## Grating cutoff from a two-point source

A grating is imaged when at least two of its diffraction orders pass the pupil and interfere. Two point sources and three orders suffice to find the smallest pitch at which this happens.

### Model and conventions

Lines run along $y$ and repeat along $x$ with mask pitch $p$, measured on the wafer scale. The vacuum wavelength is $\lambda$ and the image-side numerical aperture is $\mathrm{NA}$. Spatial frequencies are expressed in units of $\mathrm{NA}/\lambda$, so the pupil is the closed unit disc, and neighbouring orders are separated by

$$q=\frac{\lambda}{p\,\mathrm{NA}} .$$

The field is scalar, the lens is in focus and free of aberrations, and the pupil transmits with unit amplitude. The mask is thin: tilting the illumination shifts its diffraction spectrum without changing the amplitudes.

The source consists of two mutually incoherent points at $(\pm\sigma,0)$, each of weight $1/2$, with $0\le\sigma\le1$. The mask has three orders,

$$t(x)=A+2B\cos\theta,\qquad \theta=\frac{2\pi x}{p},\qquad A,B>0 .$$

### Solution in closed form

For the source point at $+\sigma$, the orders $0$, $+1$ and $-1$ reach the pupil plane at $\sigma$, $\sigma+q$ and $\sigma-q$. Order $0$ passes because $\sigma\le1$. Order $+1$ passes if $q\le1-\sigma$. Order $-1$ passes if $\sigma-q\ge-1$, that is, if $q\le1+\sigma$. The point at $-\sigma$ exchanges the roles of the two first orders.

Squaring the transmitted field for each point and averaging over the two points gives three regimes:

$$
I(x)=\begin{cases}
A^2+2B^2+4AB\cos\theta+2B^2\cos2\theta, & q\le1-\sigma,\\[2pt]
A^2+B^2+2AB\cos\theta, & 1-\sigma<q\le1+\sigma,\\[2pt]
A^2, & q>1+\sigma .
\end{cases}
$$

In the middle regime each source point produces two-beam interference. The two intensity patterns are identical, so their incoherent sum keeps the full two-beam contrast

$$V=\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}}=\frac{2AB}{A^2+B^2}.$$

In the last regime one order remains and the image is uniform. The smallest mask pitch that gives a modulated image is therefore

$$p_{\min}=\frac{\lambda}{\mathrm{NA}(1+\sigma)} .$$

With the half-pitch written as $p/2=k_1\lambda/\mathrm{NA}$, this is

$$k_1\ge\frac{1}{2(1+\sigma)} .$$

This form applies when the image has the same period as the mask, as it does here because $A$ and $B$ are both nonzero.

### Numbers for ArF immersion

Take $\lambda=$ 193 nm, $\mathrm{NA}=$ 1.35 and point poles at $\sigma=$ 0.9. The table compares this dipole with the two ends of the range of $\sigma$.

| $\sigma$ | $p_{\min}$ (nm) | half-pitch (nm) | $k_1$ |
|---|---:|---:|---:|
| 0 | 143 | 71.5 | 1/2 |
| 0.9 | 75.2 | 37.6 | 0.263 |
| 1 | 71.5 | 35.7 | 1/4 |

For the contrast, take a binary mask with equal opaque lines and clear spaces. With the origin at the centre of a space, its Fourier coefficients are

$$A=\frac12,\qquad B=\int_{-1/4}^{1/4}\cos(2\pi u)\,du=\frac1\pi .$$

The binary mask also has higher orders. For $q>1$, however, an order with $|m|\ge2$ lies at a distance of at least $2q-\sigma>1$ from the pupil centre and is blocked. The three-order model then gives the complete image of the binary mask.

At $p=$ 80 nm, $q=$ 1.79, which lies between 1 and $1+\sigma$. The contrast is $V=$ 0.906. At $p=$ 70 nm, $q=$ 2.04, which exceeds $1+\sigma$, and the contrast is zero.

### Comparison with the general statement

Now let the source have any shape within the disc $|\mathbf s|\le\sigma\le1$, and let the mask be any grating of pitch $p$. Order $m$ from source point $\mathbf s$ reaches the pupil plane at $\mathbf s+mq\,\hat{\mathbf x}$. For $m\ne0$ the triangle inequality gives

$$|\mathbf s+mq\,\hat{\mathbf x}|\ge |m|q-\sigma\ge q-\sigma .$$

If $q>1+\sigma$, every nonzero order is blocked for every source point, and the image is uniform. Thus no source within this disc can image a mask pitch below $\lambda/[\mathrm{NA}(1+\sigma)]$. The two-point model attains this bound.

The source shape determines how much contrast remains near the bound. Let $F$ be the fraction of the source weight for which order $-1$ passes, and let the source be symmetric under $s_x\to-s_x$. For $q>1$ the two first orders are $2q>2$ apart, so they cannot both pass for the same source point. A fraction $2F$ of the source then gives two-beam images and the remainder gives the uniform intensity $A^2$:

$$I=A^2+2FB^2+4FAB\cos\theta,\qquad V=\frac{4FAB}{A^2+2FB^2}.$$

The dipole has $F=1/2$, which restores the earlier result. For a uniformly filled disc of radius $\sigma$, $F$ is the area shared by that disc and a unit disc centred at distance $q$, divided by $\pi\sigma^2$. For $1<q<1+\sigma$,

$$F=\frac{\sigma^2\arccos(x_c/\sigma)+\arccos(q-x_c)-q\sqrt{\sigma^2-x_c^2}}{\pi\sigma^2},\qquad x_c=\frac{q^2+\sigma^2-1}{2q}.$$

At $p=$ 80 nm and the same $\sigma$, the disc has $F=$ 0.0192 and $V=$ 0.0481, compared with $V=$ 0.906 for the dipole. Both sources have the same cutoff, but the shared area of the disc shrinks to zero as $q\to1+\sigma$, and its contrast vanishes there continuously.

The plot below shows the contrast of the binary mask against its pitch for both sources, with $\lambda=$ 193 nm, $\mathrm{NA}=$ 1.35 and $\sigma=$ 0.9 held fixed. Below $p_{\min}$ both contrasts are zero. Above it the dipole jumps at once to its full two-beam contrast, while the disc gains contrast gradually as the pitch grows.

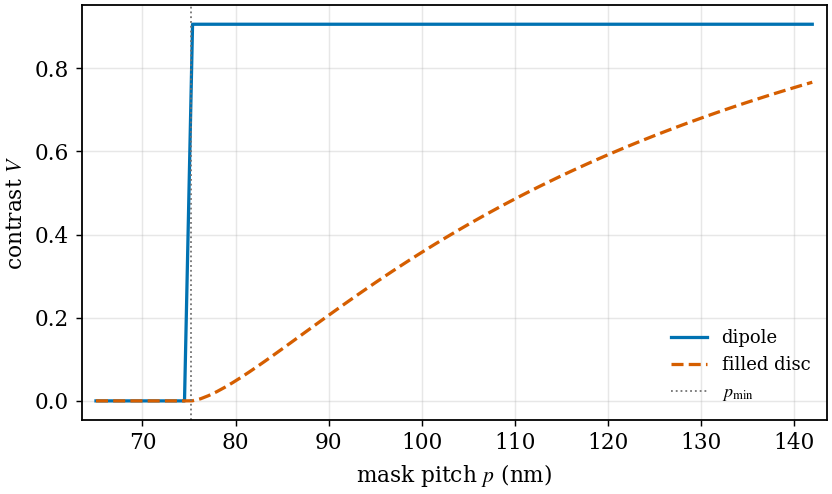

### The limit on the intensity spectrum

A second bound concerns the image frequencies themselves. Orders $m$ and $m'$ produce an intensity component at frequency $|m-m'|q$. Both orders must lie in the unit disc, so their separation is at most its diameter:

$$|m-m'|q\le2 .$$

In ordinary units, the intensity spectrum ends at $2\mathrm{NA}/\lambda$ for every source. An image of period $P$ contains multiples of $1/P$, so it can be modulated only if $P\ge\lambda/(2\mathrm{NA})$. For the image half-pitch this means $k_1\ge1/4$.

The two bounds coincide at $\sigma=1$. At smaller $\sigma$ they differ because one limits the mask pitch and the other the image period. The model shows the difference when the zero order is removed, $A=0$, as in a phase-shifting mask with balanced opposite phases. If both first orders pass,

$$I=2B^2(1+\cos2\theta),$$

and the image period is $P=p/2$. Both orders pass when $q\le1-\sigma$, so

$$P\ge\frac{\lambda}{2\,\mathrm{NA}(1-\sigma)}\qquad(A=0,\ \sigma<1).$$

On-axis illumination, $\sigma=0$, therefore reaches $k_1=1/4$ with this mask. The dipole at $\sigma=$ 0.9 raises the smallest image period to 715 nm. The tilt that helps a grating with a zero order hinders one without it.

### Consequence for pitch division

Consider a target grating of period 40 nm. This is below $\lambda/(2\mathrm{NA})=$ 71.5 nm, so a single intensity image with that period is uniform, whatever the source and mask. Assigning alternate lines to two separate patterns doubles the period of each to 80 nm. That exceeds the dipole limit of 75.2 nm, so each pattern can be imaged with the contrast $V=$ 0.906 found above. Division by two brings this target within the optical cutoff.